# Oxygen-pressure exponents for doubly charged vacancies

An oxide in equilibrium with oxygen gas at partial pressure $p$ contains vacancies $V_O^{2+}$ of density $v$ and conduction electrons of density $n$. If electrons balance the vacancy charge, both densities vary as $p^{-1/6}$. If singly charged acceptors of fixed density $A$ balance it, $v=A/2$ and $n$ varies as $p^{-1/4}$. Both laws follow below from one free energy, together with the exponents between them.

## Premises and conventions

1. The crystal is uniform, electrically neutral in its bulk, and in equilibrium with a large reservoir of ideal oxygen gas at temperature $T$. An inert balance gas holds the total pressure at the standard value $p^\circ$ while $p$ varies. The reduced pressure is $r=p/p^\circ$.
2. There are $N_s$ equivalent oxygen sites per volume. Every vacancy carries charge $+2e$, with $e>0$, and vacancies interact neither with each other nor with acceptors. They are dilute, $v\ll N_s$.
3. Conduction electrons form a nondegenerate gas in one parabolic, isotropic band with edge $E_c$, effective mass $m^*$ and two spin states. Nondegenerate means $n\ll N_c$, with $N_c$ defined below.
4. Acceptors have the fixed density $A\ge 0$ with $A/2<N_s$, and each carries charge $-e$. Holes and all other charged defects are left out of the charge balance.

Densities refer to the volume of the perfect crystal, so $N_s$ and $A$ do not change when vacancies form. An exponent is a logarithmic derivative with respect to $p$ at fixed $T$ and $A$.

The formation reaction is

$$
\mathrm{O_O}\;\rightleftharpoons\;V_O^{2+}+2e^-+\tfrac12\,\mathrm{O_2}.
$$

Here $\mathrm{O_O}$ is an oxide ion on its own site. The charges on the right add up to zero relative to the perfect crystal, and the oxygen atom appears as half a molecule.

## Free energy of the reduced crystal

Let $g$ be the free energy needed to empty one specified oxygen site, put the atom into oxygen gas at $p^\circ$, and put the two released electrons at $E_c$. It includes the relaxation and vibrations of the lattice around the vacancy. It contains neither the choice of site nor the distribution of electrons over the band. Since the total pressure is fixed, $g$ depends on $T$ alone. Three further contributions are needed.

**Gas.** The chemical potential of an ideal gas obeys $\partial\mu/\partial p=k_BT/p$, because $k_BT/p$ is the volume per molecule. Integration from $p^\circ$ to $p$ gives $\mu(p)-\mu(p^\circ)=k_BT\ln r$. Each vacancy releases half a molecule and therefore adds $\tfrac12k_BT\ln r$.

**Sites.** In a volume $\Omega$, the $v\Omega$ vacancies can be placed on $N_s\Omega$ sites in $\binom{N_s\Omega}{v\Omega}$ ways. For large numbers, Stirling's formula gives the configurational entropy per volume,

$$
\frac{S}{k_B\Omega}=-v\ln\frac{v}{N_s}-(N_s-v)\ln\frac{N_s-v}{N_s}.
$$

**Electrons.** With energy $E$ measured from $E_c$, the partition function of one electron per volume is

$$
N_c=\int_0^\infty\frac{\sqrt2}{\pi^2}\left(\frac{m^*}{\hbar^2}\right)^{3/2}\!\sqrt E\,e^{-E/k_BT}\,dE
=2\left(\frac{m^*k_BT}{2\pi\hbar^2}\right)^{3/2}.
$$

The second form uses $\int_0^\infty\sqrt t\,e^{-t}dt=\sqrt\pi/2$. For $n\Omega$ indistinguishable electrons in the nondegenerate regime, the partition function is $(N_c\Omega)^{n\Omega}/(n\Omega)!$. Stirling's formula turns it into the free energy per volume $k_BT\,[\,n\ln(n/N_c)-n\,]$, relative to electrons at $E_c$.

Filling the acceptors moves a fixed number $A$ of electrons per volume from $E_c$ to acceptor states. This adds a constant, which has no effect on the equilibrium value of $v$. Apart from that constant, the free energy per volume $f$ of crystal and gas together is

$$
\frac{f}{k_BT}=v\left(\frac{g}{k_BT}+\frac12\ln r\right)+v\ln\frac{v}{N_s}+(N_s-v)\ln\frac{N_s-v}{N_s}+n\ln\frac{n}{N_c}-n.
$$

The densities $n$ and $v$ are not independent. The positive charge density $2e\,v$ must equal the negative charge density $e(n+A)$, so

$$
2v=n+A,\qquad n=2v-A .
$$

## Mass action from the minimum

Differentiate $f$ with respect to $v$ at fixed $T$, $p$ and $A$. The site terms give $\ln[v/(N_s-v)]$, since their constants $+1$ and $-1$ cancel. The electron terms give $\ln(n/N_c)$ times $dn/dv=2$. Hence

$$
\frac{1}{k_BT}\frac{df}{dv}=\frac{g}{k_BT}+\frac12\ln r+\ln\frac{v}{N_s-v}+2\ln\frac{n}{N_c}.
$$

The second derivative is

$$
\frac{1}{k_BT}\frac{d^2f}{dv^2}=\frac1v+\frac1{N_s-v}+\frac4n>0 .
$$

The first derivative therefore increases throughout the allowed interval $A/2<v<N_s$. It tends to $-\infty$ at the lower end, where $n\to0$, and to $+\infty$ at the upper end, where $v\to N_s$. It has one zero, and that zero is the minimum of $f$. Setting the derivative to zero and taking the exponential gives

$$
\frac{v}{N_s-v}\left(\frac{n}{N_c}\right)^2r^{1/2}=e^{-g/k_BT}.
$$

With $v\ll N_s$, the denominator $N_s-v$ becomes $N_s$, and the mass-action law is

$$
v\,n^2\,r^{1/2}=\kappa,\qquad \kappa=N_sN_c^2\,e^{-g/k_BT}.
$$

The square of $n$ comes from the two electrons released per vacancy. The square root of $r$ comes from the half molecule of oxygen. At fixed temperature $\kappa$ is constant, and it has the dimension of a density cubed.

## One equation for both regimes

Neutrality gives $v=(n+A)/2$. Inserting this into the mass-action law yields

$$
n^2(n+A)=2\kappa\,r^{-1/2}.
$$

For $A>0$, define $x=n/A$ and divide by $A^3$:

$$
x^2(1+x)=s,\qquad s=\frac{2\kappa}{A^3}\,r^{-1/2}.
$$

The left side rises continuously from zero to infinity as $x$ does. Each positive $s$ thus has one positive solution $x$, and $x$ increases with $s$. Lower oxygen pressure means larger $s$, and hence more electrons and more vacancies.

### Electrons balance the vacancies

For $A=0$, neutrality reads $n=2v$ and the cubic equation reduces to $n^3=2\kappa r^{-1/2}$. The solutions, marked by the subscript 0, are

$$
n_0=(2\kappa)^{1/3}r^{-1/6},\qquad v_0=\frac{n_0}{2}=\left(\frac{\kappa}{4}\right)^{1/3}r^{-1/6}.
$$

Both densities vary as $p^{-1/6}$. For $A>0$ the same law is the limit $x\to\infty$. To see this, write the cubic equation as $x^3(1+1/x)=s$ and take the cube root. Since $n_0=As^{1/3}$,

$$
\frac{n}{n_0}=\left(1+\frac1x\right)^{-1/3},\qquad
\frac{v}{v_0}=\frac{n+A}{n_0}=\left(1+\frac1x\right)^{2/3}.
$$

Both ratios approach unity for $x\to\infty$. At finite $x$, the acceptors lower the electron density and raise the vacancy density.

### Acceptors balance the vacancies

For $n\ll A$, that is $x\to0$, neutrality gives $2v=A$. The mass-action law then becomes $(A/2)\,n^2r^{1/2}=\kappa$. The solutions, marked by the subscript $A$, are

$$
v_A=\frac A2,\qquad n_A=\left(\frac{2\kappa}{A}\right)^{1/2}r^{-1/4}.
$$

The vacancy density is independent of pressure, and the electron density varies as $p^{-1/4}$. The corrections at finite $x$ follow from neutrality and from the square root of $x^2(1+x)=s$, with $n_A=As^{1/2}$:

$$
\frac{v}{v_A}=1+x,\qquad \frac{n}{n_A}=(1+x)^{-1/2}.
$$

Both ratios approach unity for $x\to0$.

## Exponents between the limits

Take the logarithm of $x^2(1+x)=s$ and differentiate with respect to $\ln p$. Since $s\propto p^{-1/2}$ at fixed $T$ and $A$,

$$
\left(2+\frac{x}{1+x}\right)\frac{d\ln x}{d\ln p}=-\frac12 .
$$

The bracket equals $(2+3x)/(1+x)$. Because $A$ is fixed, $d\ln n=d\ln x$, and the electron exponent is

$$
m_n=\frac{d\ln n}{d\ln p}=-\frac{1+x}{2(2+3x)}=-\frac16-\frac{1}{6(2+3x)} .
$$

The vacancy density is $v=A(1+x)/2$, so $d\ln v=[x/(1+x)]\,d\ln x$ and

$$
m_v=\frac{d\ln v}{d\ln p}=-\frac{x}{2(2+3x)}=-\frac16+\frac{1}{3(2+3x)} .
$$

As $x$ grows from zero to infinity, $m_n$ rises from $-1/4$ to $-1/6$, while $m_v$ falls from $0$ to $-1/6$. Their combination $m_n+m_v/2=-1/4$ holds at every $x$, as the mass-action law requires.

The two negative charge densities are equal at $x=1$, where $s=2$. The definition of $s$ then gives the crossover pressure

$$
p^*=p^\circ\left(\frac{\kappa}{A^3}\right)^2 .
$$

At this pressure $v=A$, $m_n=-1/5$ and $m_v=m_n/2$. For $p\ll p^*$ electrons balance the vacancies, and for $p\gg p^*$ acceptors do. At fixed temperature, $p^*\propto A^{-6}$.

The electron exponent $m_n$ is compared with the vacancy exponent $m_v$ as a function of $p/p^*$, at fixed $T$ and $A>0$. Toward low pressure the two curves approach $-1/6$ from opposite sides, and toward high pressure they separate, $m_n$ tending to $-1/4$ and $m_v$ to zero. Since $s=2(p/p^*)^{-1/2}$, the same two curves hold for every $\kappa$ and $A$.

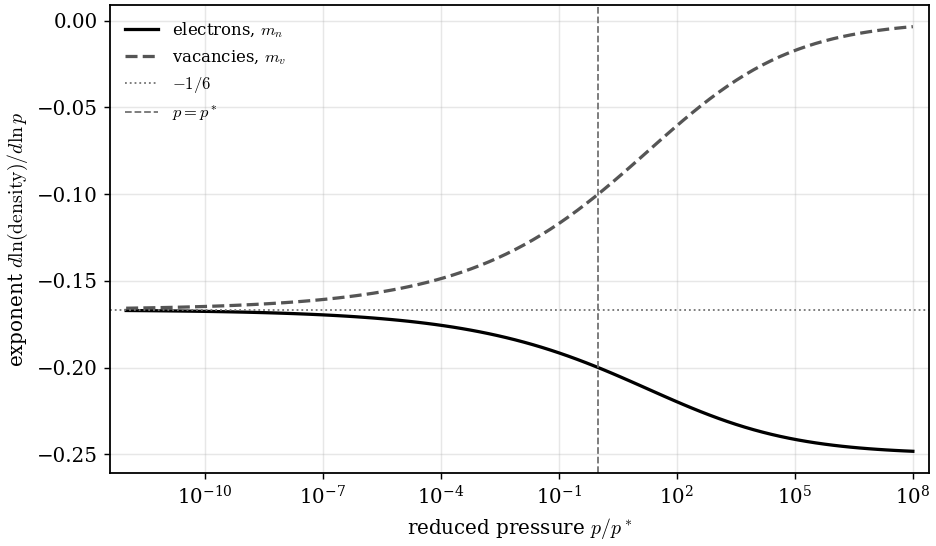

The exponents also fix how the electron chemical potential $\mu_e$ moves in the oxide. Differentiating the electron free energy with respect to $n$ gives $\mu_e-E_c=k_BT\ln(n/N_c)$, so $d\mu_e/d\ln p=m_nk_BT$. Its limiting values are $-k_BT/6$ and $-k_BT/4$.

## Illustration: nominally pure hafnium dioxide reduced at 1300 K

The crystal is represented by a model with a residual acceptor density. The assumed parameters are $N_s=$ 5 × 10²² cm⁻³, $g=$ 5 eV at the stated temperature, $m^*/m_e=$ 1 with $m_e$ the free-electron mass, and $A=$ 10¹⁶ cm⁻³. The standard pressure is 10⁵ Pa. The results belong to this model.

The formulas give $N_c=$ 2.26 × 10²⁰ cm⁻³ and $\kappa=$ 1.06 × 10⁴⁴ cm⁻⁹. The crossover pressure is $p^*=$ 0.00112 Pa. The cubic equation is solved at a strongly reducing pressure, at $p^*$, and in pure oxygen at the standard pressure:

| $p$ (Pa) | $n/A$ | $n$ (cm⁻³) | $v$ (cm⁻³) | $m_n$ | $m_v$ |
|---|---|---|---|---|---|
| 10⁻¹⁵ | 128 | 1.28 × 10¹⁸ | 6.45 × 10¹⁷ | −0.167 | −0.166 |
| 0.00112 | 1 | 1.00 × 10¹⁶ | 1.00 × 10¹⁶ | −0.200 | −0.100 |
| 10⁵ | 0.0144 | 1.44 × 10¹⁴ | 5.07 × 10¹⁵ | −0.248 | −0.00354 |

In the first row electrons balance the vacancies. The limiting law gives $n_0=$ 1.28 × 10¹⁸ cm⁻³, and the ratio $n/n_0$ is 0.9974. In the last row acceptors balance the vacancies. The limiting law gives $n_A=$ 1.46 × 10¹⁴ cm⁻³, with $n/n_A=$ 0.9929 and $v/(A/2)=$ 1.014.

Reduction from the last row to the first moves $\mu_e-E_c$ from −1.60 eV to −0.580 eV, toward the conduction band.

The density premises can be checked within the model. Vacancies and electrons are most numerous in the first row, where $v/N_s=$ 1.29 × 10⁻⁵ and $n/N_c=$ 0.00566. Holes matter most in the last row, where $n$ is smallest. For an assumed band gap $E_g=$ 5 eV and an assumed hole effective mass equal to $m^*$, nondegenerate equilibrium gives the hole density $n_h=N_c^2e^{-E_g/k_BT}/n$. The ratio $n_h/n$ in that row is 1.01 × 10⁻⁷, so leaving holes out of the charge balance is consistent with the chosen parameters.

At the reducing pressure, the model therefore has $n=$ 1.28 × 10¹⁸ cm⁻³ and $v=$ 6.45 × 10¹⁷ cm⁻³, with exponents −0.1671 and −0.1658 beside the limiting value $-1/6$.